# The $\alpha^6\ln\alpha$ splitting of positronium: a wrong attempt and its repair

**The attempt in Section 2 is wrong.** It derives the logarithmic spin splitting of two fermions, sets the masses equal, and obtains $\frac16 m\alpha^6\ln(1/\alpha)$ for the ground state of positronium. The right coefficient is $\frac{5}{24}$. The missing $\frac1{24}$ comes from virtual annihilation of the pair into one photon.

## 1. Conventions and premises

Take $\hbar=c=1$, $e^2=4\pi\alpha$, the Coulomb gauge and the centre-of-mass frame. Two point Dirac fermions have masses $m$, $M$ and charges $e_1=-e$, $e_2=Ze$. Write $\mathbf r=\mathbf r_1-\mathbf r_2$ and

$$a=Z\alpha\ll1,\qquad \mu=\frac{mM}{m+M},\qquad x=\frac{\mu^2}{mM},\qquad \Sigma=\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .$$

Then $\mu^2(m^{-2}+M^{-2})=1-2x$ and $\mu^3(m^{-3}+M^{-3})=1-3x$. The operator $\Sigma$ equals $1$ in the triplet and $-3$ in the singlet, so $\Sigma^2=3-2\Sigma$.

The unperturbed state is an $nS$ state of $H_0=p^2/2\mu-a/r$, with energy $E$. Near the origin

$$\psi=\psi_0\,(1-\mu a r+\dots),\qquad |\psi_0|^2=\frac{\mu^3a^3}{\pi n^3}. \tag{1}$$

The splitting $\Delta E$ is triplet minus singlet. Spin-independent shifts drop out of it and are omitted.

We work to logarithmic accuracy, on these premises:

- $n$ and $M/m$ stay fixed as $a\to0$.
- The nonrelativistic expansion is cut off at $r\sim1/\mu$. Shorter distances enter through contact terms, whose coefficients are power series in the couplings and absorb the power divergences.
- The logarithm comes from the range between the cutoff and the Bohr radius:

$$L=\int_{1/\mu}^{1/(\mu a)}\frac{dr}{r}=\ln\frac1a .$$

The sign $\doteq$ means equality of the terms proportional to $L$. An integrand of type $1/r^3$ in $\int d^3r$ supplies such a term.

## 2. The attempt (wrong)

The plan is to find the logarithm for arbitrary masses and then specialise to positronium.

### Step 1. The Hamiltonian of order $a^4$

Photon exchange between the particles gives the Breit Hamiltonian. Its spin-orbit terms annihilate an $S$ state. The rest acts on such a state as

$$H_B=H_s+g_F\,\Sigma\,\delta(\mathbf r)+\frac{a}{4mM}\frac{S_{12}}{r^3},\qquad g_F=\frac{2\pi a}{3mM}, \tag{2}$$

with $S_{12}=3(\boldsymbol\sigma_1\cdot\hat{\mathbf r})(\boldsymbol\sigma_2\cdot\hat{\mathbf r})-\Sigma$ and the spin-independent part

$$H_s=-\frac{p^4}{8}\Big(\frac1{m^3}+\frac1{M^3}\Big)+\frac{\pi a}{2}\Big(\frac1{m^2}+\frac1{M^2}\Big)\delta(\mathbf r)-\frac{a}{mM}\,p_i\frac1r p_i .$$

The angular average of $S_{12}$ is zero. First-order perturbation theory therefore gives the Fermi splitting

$$E_F=4g_F|\psi_0|^2=\frac83\,\frac{\mu^3a^4}{mM\,n^3}. \tag{3}$$

The logarithmic terms will be counted in the unit $W=g_F|\psi_0|^2a^2L=\frac14E_F\,a^2L$.

### Step 2. The wave function near the origin

Perturb $H_0$ by $V=g\,\delta(\mathbf r)+w/r^2$. In $(H_0-E)\,\delta\psi=-(V-\langle V\rangle)\psi$ try

$$\delta\psi=\psi_0\Big[\frac Ar+B\ln(\mu ar)+\dots\Big].$$

The $\delta$ functions match if $A=-\mu g/2\pi$. The $r^{-2}$ terms match if $B/2\mu+aA=w$. At the cutoff $\ln(\mu ar)=-L$, so

$$\frac{\delta\psi(0)}{\psi_0}\doteq-\Big(2\mu w+\frac{\mu^2ag}{\pi}\Big)L. \tag{4}$$

To bring $H_s$ to this form, use

$$p^2=2\mu\Big(H_0+\frac ar\Big),\qquad p_i\frac1rp_i=\frac12\Big\{p^2,\frac1r\Big\}-2\pi\delta(\mathbf r).$$

The term $H_0^2$ leaves $\psi$ unchanged. The term $\{H_0,1/r\}$ adds a multiple of $\psi/r$ and a function finite at the origin, hence no logarithm. What remains has

$$w=-\frac{a^2(1+x)}{2\mu},\qquad g=\frac{\pi a(1+2x)}{2\mu^2}.$$

In (4) the dependence on $x$ cancels:

$$\frac{\delta\psi(0)}{\psi_0}\bigg|_{H_s}\doteq\frac12a^2L. \tag{5}$$

For $M\to\infty$ this agrees with the Dirac wave function, which behaves as $r^{\sqrt{1-a^2}-1}\approx1-\frac12a^2\ln r$.

### Step 3. Second order in the Breit Hamiltonian

**Contact term.** Add any contact term $g\,\delta(\mathbf r)$ to $H_s$. In second order its cross term with $H_s$ occurs twice and its square once. Equations (4) and (5) give

$$\delta E\doteq g|\psi_0|^2\Big(a^2-\frac{\mu^2ag}{\pi}\Big)L. \tag{6}$$

For $g=g_F\Sigma$ this is $(\Sigma-\frac23x\Sigma^2)W$. By $\Sigma^2=3-2\Sigma$, its spin-dependent part is $(1+\frac43x)\,\Sigma W$.

**Tensor term.** It turns the $S$ wave into a $D$ wave, so it has no cross term with the scalar operators. Put $\delta\psi=(a/4mM)\,S_{12}\,\psi_0f(r)$. Then

$$-\frac1{2\mu}\Big(f''+\frac2rf'-\frac6{r^2}f\Big)-\Big(\frac ar+E\Big)f=-\frac{1-\mu ar+\dots}{r^3}.$$

Matching the powers $r^{-3}$ and $r^{-2}$ gives $f=-\mu/(3r)+\frac29\mu^2a+\dots$ The energy contains $\int d^3r\,r^{-3}(1-\mu ar)f$, and the constant term of $(1-\mu ar)f$ is $\frac59\mu^2a$. Since $S_{12}^2=6+2\Sigma-2S_{12}$, the angular average of $S_{12}^2$ is $6+2\Sigma$. Hence

$$\delta E\doteq\Big(\frac{a}{4mM}\Big)^2(6+2\Sigma)\,|\psi_0|^2\,\frac{20\pi}{9}\mu^2aL .$$

The spin-dependent part is $\frac5{12}x\,\Sigma W$.

### Step 4. Four averages

The operators of order $a^6$ are written as kernels between relative momenta $\mathbf p$ and $\mathbf p'$, with $\mathbf q=\mathbf p'-\mathbf p$. A constant kernel $g$ stands for $g\,\delta(\mathbf r)$.

The function $p^2\psi=2\mu(E+a/r)\psi$ is a Laurent series in $r$, so $\langle p^2+p'^2\rangle\doteq0$. The linear term in (1) turns $r^{-4}$ into an integrand of type $r^{-3}$:

$$\langle r^{-4}\rangle\doteq-8\pi\mu a\,|\psi_0|^2L. \tag{7}$$

The kernel $D=(p'^2-p^2)^2/q^2$ is the operator $[p^2,[p^2,1/4\pi r]]$. A commutator with $H_0$ has zero mean, so the outer $p^2$ may be replaced by $2\mu a/r$. This gives

$$\langle D\rangle=\frac{\mu a}{\pi}\langle r^{-4}\rangle\doteq-8\mu^2a^2|\psi_0|^2L. \tag{8}$$

The kernel $C=(\mathbf p'\times\mathbf p)^2/q^2$ equals $p'_i\,(\delta_{ij}-q_iq_j/q^2)\,p_j$. For $r>0$ the bracket has the Fourier transform $(3\hat r_i\hat r_j-\delta_{ij})/4\pi r^3$. The gradient of $\psi$ is radial, so

$$\langle C\rangle\doteq\int d^3r\,\frac{|d\psi/dr|^2}{2\pi r^3}\doteq2\mu^2a^2|\psi_0|^2L. \tag{9}$$

### Step 5. First order in the operators of order $a^6$

In an $S$ state, terms linear in a single spin average to zero, and $\sigma_1^i\sigma_2^j$ may be replaced by $\frac13\Sigma\,\delta^{ij}$. Use free spinors normalised to $u^\dagger u=1$. The terms containing both spins are the following.

**Magnetic vertex.** To third order in the momenta, the spin current of particle 1 is $(i/2m)\,\boldsymbol\sigma_1\times\mathbf v$, with

$$\mathbf v=\mathbf q\Big(1-\frac{p^2+p'^2}{4m^2}\Big)-(\mathbf p'+\mathbf p)\,\frac{p'^2-p^2}{8m^2}.$$

The Fermi kernel $g_F\Sigma$ is multiplied by $\mathbf v\cdot\mathbf q/q^2$, and by the like factor for particle 2. The correction is

$$-g_F\Sigma\Big(\frac1{m^2}+\frac1{M^2}\Big)\Big(\frac{p^2+p'^2}{4}+\frac D8\Big).$$

By (8) it contributes $(1-2x)\,\Sigma W$.

**Retardation.** Expand the denominator $E-H-k$ for a transverse photon of momentum $\mathbf k$ in powers of $(H-E)/k$. Here $H$ is $H_0$ plus the kinetic energy of the centre of mass. The linear term, summed over both time orderings, is a double commutator that vanishes because the two vertices act on different particles. The quadratic term contains

$$\big\langle e^{i\mathbf k\cdot\mathbf r_1}(H-E)^2e^{-i\mathbf k\cdot\mathbf r_2}\big\rangle=-\Big\langle\Big[\frac{p_1^2}{2m},\Big[\frac{p_2^2}{2M},e^{i\mathbf k\cdot\mathbf r}\Big]\Big]\Big\rangle .$$

The kernel is thus $-g_F\Sigma D/(4mM)$. By (8) it contributes $2x\,\Sigma W$.

**Coulomb exchange.** The charge density of particle 1 contains $i\boldsymbol\sigma_1\cdot(\mathbf p'\times\mathbf p)/4m^2$, and that of particle 2 the like term. Their product with $-4\pi a/q^2$ averages to $g_F\Sigma\,C/(8mM)$. By (9) it contributes $\frac14x\,\Sigma W$.

**Negative-energy states.** Particle 1 couples to such a state through the Coulomb vertex $ie_1\boldsymbol\sigma_1\cdot\boldsymbol{\mathcal E}/2m$ and the magnetic vertex $-e_1\boldsymbol\sigma_1\cdot\mathbf A$. The energy denominator is $2m$. The two orders of the vertices add to

$$-\frac{ie_1^2}{4m^2}\,[\boldsymbol\sigma_1\cdot\boldsymbol{\mathcal E},\,\boldsymbol\sigma_1\cdot\mathbf A]=\frac{e_1^2}{2m^2}\,\boldsymbol\sigma_1\cdot(\boldsymbol{\mathcal E}\times\mathbf A).$$

The fields of the charge and the spin of particle 2 are given by

$$e_1\boldsymbol{\mathcal E}=-\frac{a\,\hat{\mathbf r}}{r^2},\qquad e_1\mathbf A=-\frac{a\,\boldsymbol\sigma_2\times\hat{\mathbf r}}{2Mr^2}.$$

Averaging over directions and adding the term with the particles interchanged gives $g_F\Sigma\,a/(4\pi\mu r^4)$. By (7) it contributes $-2\,\Sigma W$. Two vertices of the same kind give $\mathcal E^2$ or $A^2$, which contain no $\Sigma$.

### Step 6. The sum

| Source | Coefficient of $\Sigma W$ |
|---|---|
| Fermi contact term with $H_s$ | $1$ |
| Fermi contact term squared | $\frac43x$ |
| Tensor term squared | $\frac5{12}x$ |
| Magnetic vertex | $1-2x$ |
| Retardation | $2x$ |
| Coulomb exchange | $\frac14x$ |
| Negative-energy states | $-2$ |
| Sum | $2x$ |

The terms without $x$ cancel, so the logarithm is a recoil effect. The spin-dependent shift of an $nS$ level is

$$\delta E_{\rm ex}=\frac43\,\frac{\mu^5}{m^2M^2}\,\frac{(Z\alpha)^6}{n^3}\,\ln\frac1{Z\alpha}\;\langle\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\rangle . \tag{10}$$

The eigenvalues of $\Sigma$ differ by 4, so the splitting is

$$\Delta E_{\rm ex}=2\,\frac{\mu^2}{mM}\,(Z\alpha)^2\ln\frac1{Z\alpha}\;E_F. \tag{11}$$

### Step 7. Positronium (wrong)

The electron and the positron are point fermions of equal mass and opposite charge. The attempt therefore sets

$$H_{\rm Ps}=H_{\rm ex}\big|_{M=m,\;Z=1}\qquad\text{(wrong)}, \tag{12}$$

where $H_{\rm ex}$ is $H_0$ plus the operators of Steps 1 and 5. With $\mu=m/2$, $x=\frac14$ and $n=1$, equation (3) gives $E_F=\frac13m\alpha^4$. Equation (11) then gives

$$\Delta E_{\log}(1S)=\frac12\alpha^2L\cdot\frac13m\alpha^4=\frac16\,m\alpha^6\ln\frac1\alpha\qquad\text{(wrong)}. \tag{13}$$

## 3. The symptom

Equation (13) is also what (11) gives for two distinct species of equal mass. Nothing in it records that electron and positron are quanta of one field. Crossing symmetry shows that this must matter.

The amplitude for two electrons is antisymmetric in the outgoing particles. At order $e^2$ it therefore has photon poles at $t=0$ and $u=0$, where $s$, $t$, $u$ are the Mandelstam variables. Crossing to electron and positron interchanges $s$ and $u$, which leaves poles at $t=0$ and $s=0$. The one-photon kernel of the attempt has the first pole and lacks the second. **It violates crossing symmetry.**

The lost term is as large as the terms kept. At threshold $s=4m^2$, so its scale is $e^2/s=\pi\alpha/m^2$, against $g_F=2\pi\alpha/3m^2$.

Nor can it cancel in the splitting. A pair with orbital momentum $l$ and spin $S$ has charge parity $(-1)^{l+S}$, and a photon has charge parity $-1$. The triplet $S$ state can turn into one virtual photon, and the singlet cannot.

The quick check is thus to go two orders down in $\alpha$. The attempt gives $\frac13m\alpha^4$ for the leading splitting, whereas the full amplitude of order $e^2$ gives $\frac7{12}m\alpha^4$, as Section 5 shows. The logarithm is built in part by iterating the Hamiltonian of order $\alpha^4$, so it inherits the defect.

## 4. The faulty line

The fault is in (12). Steps 1 to 6 assume that each fermion line runs through the whole diagram, with photons passing between the lines. Equations (10) and (11) are correct for distinct species, and for positronium they are the exchange part.

For a particle and its antiparticle the two incoming lines can also end on a common vertex. Line (12) must read

$$H_{\rm Ps}=H_{\rm ex}\big|_{M=m,\;Z=1}+V_A , \tag{14}$$

with $V_A$ the operator for annihilation into one virtual photon and re-creation of the pair.

## 5. The mended derivation

### The annihilation operator

At rest the spinors are $u=(\phi,0)$ and $v=(0,\chi)$. The annihilation current $\bar v\gamma^\nu u$ has zero time component and the space part $\mathbf J=\chi^\dagger\boldsymbol\sigma\phi$.

Describe the spin state of the pair by the matrix $\Xi$ that replaces $\phi\chi^\dagger$, so that $\mathbf J={\rm tr}(\boldsymbol\sigma\,\Xi)$. The singlet is the rotational scalar $\Xi=1/\sqrt2$ and has $\mathbf J=0$. The triplet with unit polarisation vector $\boldsymbol\epsilon$ is $\Xi=\boldsymbol\sigma\cdot\boldsymbol\epsilon/\sqrt2$ and has $|\mathbf J|^2=2$.

Take a small total momentum $\mathbf k$ and $\mathbf J$ transverse to it. In one time ordering the intermediate state is a photon, with denominator $2m-k$. In the other it is a photon and two pairs, with denominator $-(2m+k)$. Their sum is

$$g_A=\lim_{k\to0}\frac{e^2|\mathbf J|^2}{2k}\Big(\frac1{2m-k}-\frac1{2m+k}\Big)=\frac{e^2|\mathbf J|^2}{4m^2}=\frac{2\pi\alpha}{m^2}.$$

At $k=0$, rotational invariance makes this the value for all three polarisations. With the triplet projector $(3+\Sigma)/4$,

$$V_A=g_A\,\frac{3+\Sigma}{4}\,\delta(\mathbf r). \tag{15}$$

In first order the triplet rises by

$$E_A=g_A|\psi_0|^2=\frac{m\alpha^4}{4n^3}. \tag{16}$$

The leading $1S$ splitting is $(\frac13+\frac14)\,m\alpha^4=\frac7{12}m\alpha^4$, the value used in Section 3.

### Where the new logarithm arises

Corrections to $V_A$ of relative order $\alpha^2$ multiply $\delta(\mathbf r)$ by $p^2/m^2$ or $\alpha/(mr)$. These factors turn $\psi$ into a Laurent series, so their first-order averages contain no $L$.

Loop corrections to $g_A$, and annihilation into two or more photons, give contact terms with at least one more power of $\alpha$. By (6) their logarithms begin at order $m\alpha^7$.

The tensor term has no cross term with $V_A$, because it leads to a $D$ wave. The new logarithm therefore comes from (6), with the contact coefficient enlarged by annihilation.

### Second order with annihilation

The singlet keeps $g=-3g_F$ and is unchanged. In the triplet, $g=g_F$ becomes $g=g_F+g_A$. Subtracting from (6) its value at $g_A=0$ leaves

$$\Delta E_{\rm ann}=E_A\,\alpha^2L\,\Big[1-\frac{2\mu^2g_F}{\pi\alpha}-\frac{\mu^2g_A}{\pi\alpha}\Big]. \tag{17}$$

For $\mu=m/2$ we have $\mu^2g_F/\pi\alpha=\frac16$ and $\mu^2g_A/\pi\alpha=\frac12$. The three terms are:

| Second-order term | In units of $E_A\alpha^2L$ | In units of $m\alpha^6L/n^3$ |
|---|---|---|
| $V_A$ with $H_s$ | $1$ | $\frac14$ |
| $V_A$ with the Fermi contact term | $-\frac13$ | $-\frac1{12}$ |
| $V_A$ squared | $-\frac12$ | $-\frac18$ |
| Sum | $\frac16$ | $\frac1{24}$ |

Adding the exchange part (11) gives the mended result:

$$\boxed{\;\Delta E_{\log}(nS)=\Big(\frac16+\frac1{24}\Big)\frac{m\alpha^6}{n^3}\ln\frac1\alpha=\frac5{24}\,\frac{m\alpha^6}{n^3}\ln\frac1\alpha\;} \tag{18}$$

## 6. Size of the error for the $1S$ level

Let $m$ be the electron mass, and quote energies as frequencies $\Delta E/h$. Then $L$ = 4.920, and the unit $m\alpha^6L$ corresponds to 91.80 MHz.

| Term of the splitting | Attempt (wrong) | Omitted | Mended |
|---|---|---|---|
| Coefficient of $m\alpha^4$ | $\frac13$ | $\frac14$ | $\frac7{12}$ |
| Frequency in GHz | 116.79 | 87.59 | 204.39 |
| Coefficient of $m\alpha^6L$ | $\frac16$ | $\frac1{24}$ | $\frac5{24}$ |
| Frequency in MHz | 15.30 | 3.83 | 19.13 |

The attempt makes the logarithmic term too small by 3.83 MHz, or 20 % of its right value. Both parts scale as $1/n^3$, so this fraction is the same for every $nS$ level.

The repair in (17) adds three second-order terms to the exchange part (11). The plot adds them one at a time for the $1S$ level, at fixed $m$ and $\alpha$, with $g_A$ replaced by $\lambda g_A$, so that $\lambda=0$ is the attempt and $\lambda=1$ is positronium. The two cross terms are linear in $\lambda$, but the square of $V_A$ bends the sum over, and at $\lambda=1$ it is already past its maximum, at 19.13 MHz against the attempt's 15.30 MHz.

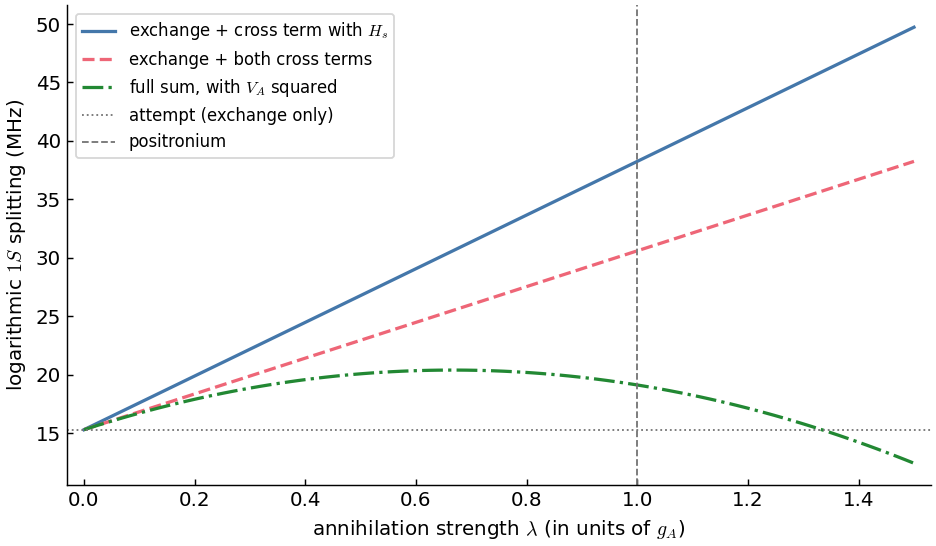

The omitted amount is what is left of three larger pieces. The cross term with $H_s$ adds 22.95 MHz. The cross term with the Fermi interaction removes 7.65 MHz, and the square of $V_A$ removes 11.48 MHz.

The slip cannot be mended by putting the full leading splitting $\frac7{12}m\alpha^4$ in place of $E_F$ in (11). That would give the coefficient $\frac7{24}$, or 26.78 MHz, which overshoots by twice the original error. The two parts of the leading splitting carry different logarithmic factors, $\frac12\alpha^2L$ for exchange and $\frac16\alpha^2L$ for annihilation:

$$\Delta E_{\log}(1S)=\Big(\frac12E_F+\frac16E_A\Big)\alpha^2\ln\frac1\alpha=\frac5{24}\,m\alpha^6\ln\frac1\alpha .$$